Dear colleague,

The leading relativistic change in the polarizability of your hydrogen-like ions follows from nonrelativistic wave functions.

**Scales.** Take one electron in the ground state of a fixed point charge $Z$, in a static field $F$ along $z$. Use atomic units, with $c=137.036$. Measuring lengths in $1/Z$ and energies in $Z^2$ leaves two parameters, $f=F/Z^3$ and $\epsilon=(Z/c)^2$. The Pauli Hamiltonian is $p^2/2+V+\epsilon B$, with

$$V=-\frac1r+fz,\qquad B=-\frac{p^4}{8}+\frac\pi2\delta(\mathbf r)+\frac14\boldsymbol\sigma\cdot(\nabla V\times\mathbf p).$$

Expand its energy formally as $E=\sum E_{mn}f^m\epsilon^n$. The polarizability, induced dipole over field, is $\alpha=-Z^{-4}f^{-1}\partial_fE$.

**Interchange.** For any Hermitian $H_0+\lambda A+\epsilon B(\lambda)$, let $\psi_0$ be a normalized eigenstate of $H_0$, nondegenerate within a symmetry class preserved by the full Hamiltonian, and let $\langle\cdot\rangle$ average over it. For $X=A,B(0)$, define $\psi_X\perp\psi_0$ by $(H_0-E_{00})\psi_X=-(X-\langle X\rangle)\psi_0$. Then

$$\langle\psi_A|B|\psi_0\rangle=-\langle\psi_A|H_0-E_{00}|\psi_B\rangle=\langle\psi_0|A|\psi_B\rangle.$$

The order-$\epsilon$ energy is $E_{\rm rel}=\epsilon\langle\psi|B|\psi\rangle$, with $\psi(\lambda)$ the normalized nonrelativistic state. Differentiating gives the coefficient of $\lambda\epsilon$:

$$E_{11}=2\,\mathrm{Re}\langle\psi_A|B|\psi_0\rangle+\langle\partial_\lambda B\rangle=2\,\mathrm{Re}\langle\psi_B|A|\psi_0\rangle+\langle\partial_\lambda B\rangle.$$

You can therefore dispense with the relativistic function $\psi_B$. For a bond displacement $\lambda$ with force constant $k>0$, minimizing $k\lambda^2/2+\epsilon E_{11}\lambda$ gives $\Delta R_e=-(dE_{\rm rel}/dR)/k$.

**Small $f$ and $\epsilon$.** For $\lambda=f$, parity makes $E_{11}$ vanish, so we need $E_{21}$. Write $\psi=\psi_0(1+fu_1+f^2u_2+\dots)$, with $\psi_0=e^{-r}/\sqrt\pi$ and $E_{00}=-1/2$. With $L=-\nabla^2/2+\partial_r$, the equations $Lu_1=-z$ and $Lu_2=E_{20}-zu_1$ give

$$u_1=-\left(r+\frac{r^2}2\right)\cos\theta,\qquad E_{20}=\langle zu_1\rangle=-\frac94,$$

$$u_2=\frac{r^4+6r^3+18r^2-186}{24}+\frac{2r^4+10r^3+15r^2}{24}P_2(\cos\theta),$$

where normalization fixes the constant. The spin–orbit term, which contains all the field dependence of $B$, averages to zero in a real orbital. Using $p^2\psi=2(E-V)\psi$ at $\epsilon=0$, the remaining terms through $f^2$ are

$$-\frac12\langle\psi|(E-V)^2|\psi\rangle=-\frac58+\frac{121}{12}f^2,\qquad \frac\pi2\psi(0)^2=\frac12-\frac{31}{4}f^2.$$

Thus $E_{01}=-1/8$ and $E_{21}=7/3$: the mass–velocity term lowers $\alpha$, and the contact term partly restores it. Wigner's $2n+1$ rule supplies the leading field nonlinearity,

$$E_{40}=\langle u_2(zu_1-E_{20})\rangle-E_{20}\langle u_1^2\rangle=-\frac{3555}{64}.$$

Together,

$$\boxed{\alpha=\frac{9}{2Z^4}\left[1-\frac{28}{27}\epsilon+\frac{395}{8}f^2+O(\epsilon^2,\epsilon f^2,f^4)\right].}$$

The absolute relativistic shift, $-14/(3c^2Z^2)$, shrinks with $Z$. The relative shift grows as $Z^2$, reaching 1% at $Z\approx13.5$ and 10% at $Z\approx42.6$.

**Large $\epsilon$.** The field-free Dirac level is $(\sqrt{1-\epsilon}-1)/\epsilon$. Its expansion, $-1/2-\epsilon/8-\epsilon^2/16-\dots$, confirms $E_{01}$. As $\epsilon\to1$ it behaves as $-1+\sqrt{1-\epsilon}$, a branch point that limits this series to $\epsilon\le1$. Bismuth has $\epsilon=0.367$.

**Large $f$.** The saddle of $V$ lies at $-2\sqrt f$ and sinks to the unperturbed level at $f_b=1/16$, or $F_b=Z^3/16$. For $f\gg1$, setting $\mathbf r=f^{-1/3}\mathbf s$ turns the nonrelativistic Hamiltonian into $f^{2/3}(p_s^2/2+s_z-f^{-1/3}/s)$. This describes a uniformly accelerated electron with a Coulomb correction of relative order $f^{-1/3}$. The boxed expansion presupposes the opposite regime, $f\ll f_b$, together with $\epsilon\ll1$.

**Crossover.** Its two corrections cancel at

$$f_\times=\sqrt{\frac{28}{27}\cdot\frac{8}{395}\,\epsilon}=0.145\,\frac Zc,$$

so $F_\times=Z^3f_\times$ grows as $Z^4$. Below this field the relativistic term is the larger; above it the nonlinear term is. The retained terms give:

| Ion | $9/(2Z^4)$ (a.u.) | First-order shift (%) | $F_\times$ (V/m) | $F_b$ (V/m) |
|---|---|---|---|---|
| H | 4.50 | −0.00552 | 5.44 × 10⁸ | 3.21 × 10¹⁰ |
| Si¹³⁺ | 1.17 × 10⁻⁴ | −1.08 | 2.09 × 10¹³ | 8.82 × 10¹³ |
| Mo⁴¹⁺ | 1.45 × 10⁻⁶ | −9.74 | 1.69 × 10¹⁵ | 2.38 × 10¹⁵ |
| Bi⁸²⁺ | 9.48 × 10⁻⁸ | −38.0 | 2.58 × 10¹⁶ | 1.84 × 10¹⁶ |

For $Z>59.1$, $F_\times$ exceeds $F_b$, so the relativistic term is the larger of the two retained corrections for $F\ll F_b$. For lighter ions, you can isolate it by keeping $F\ll F_\times$ .

The scaled field $f_\times=F_\times/Z^3$ at which the two retained corrections cancel is plotted against $Z$, together with $f_b=1/16$, which is the same for every ion. The relativistic term is the larger below the rising line, which crosses $f_b$ at $Z\approx59.1$. The expansion holds only well below the horizontal line and for $\epsilon\ll1$, so read the heavy-ion end as a leading-order estimate.

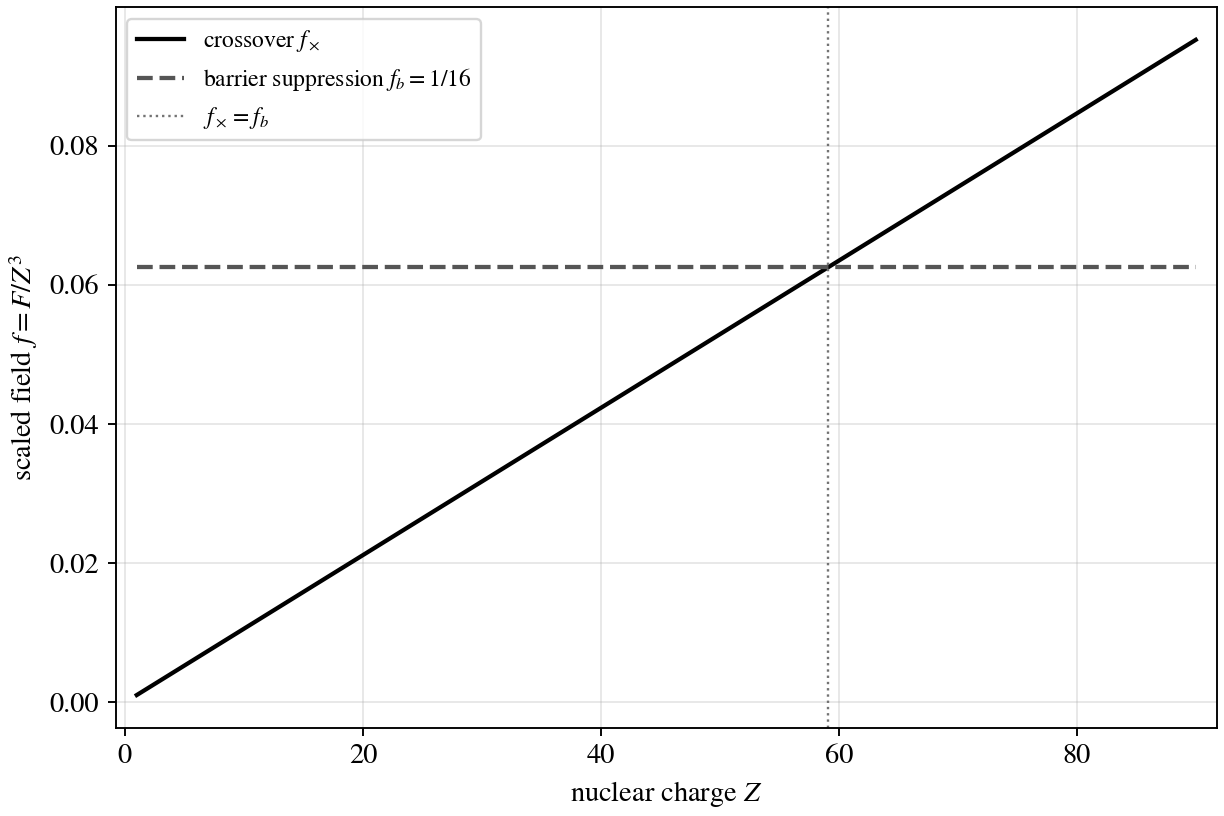

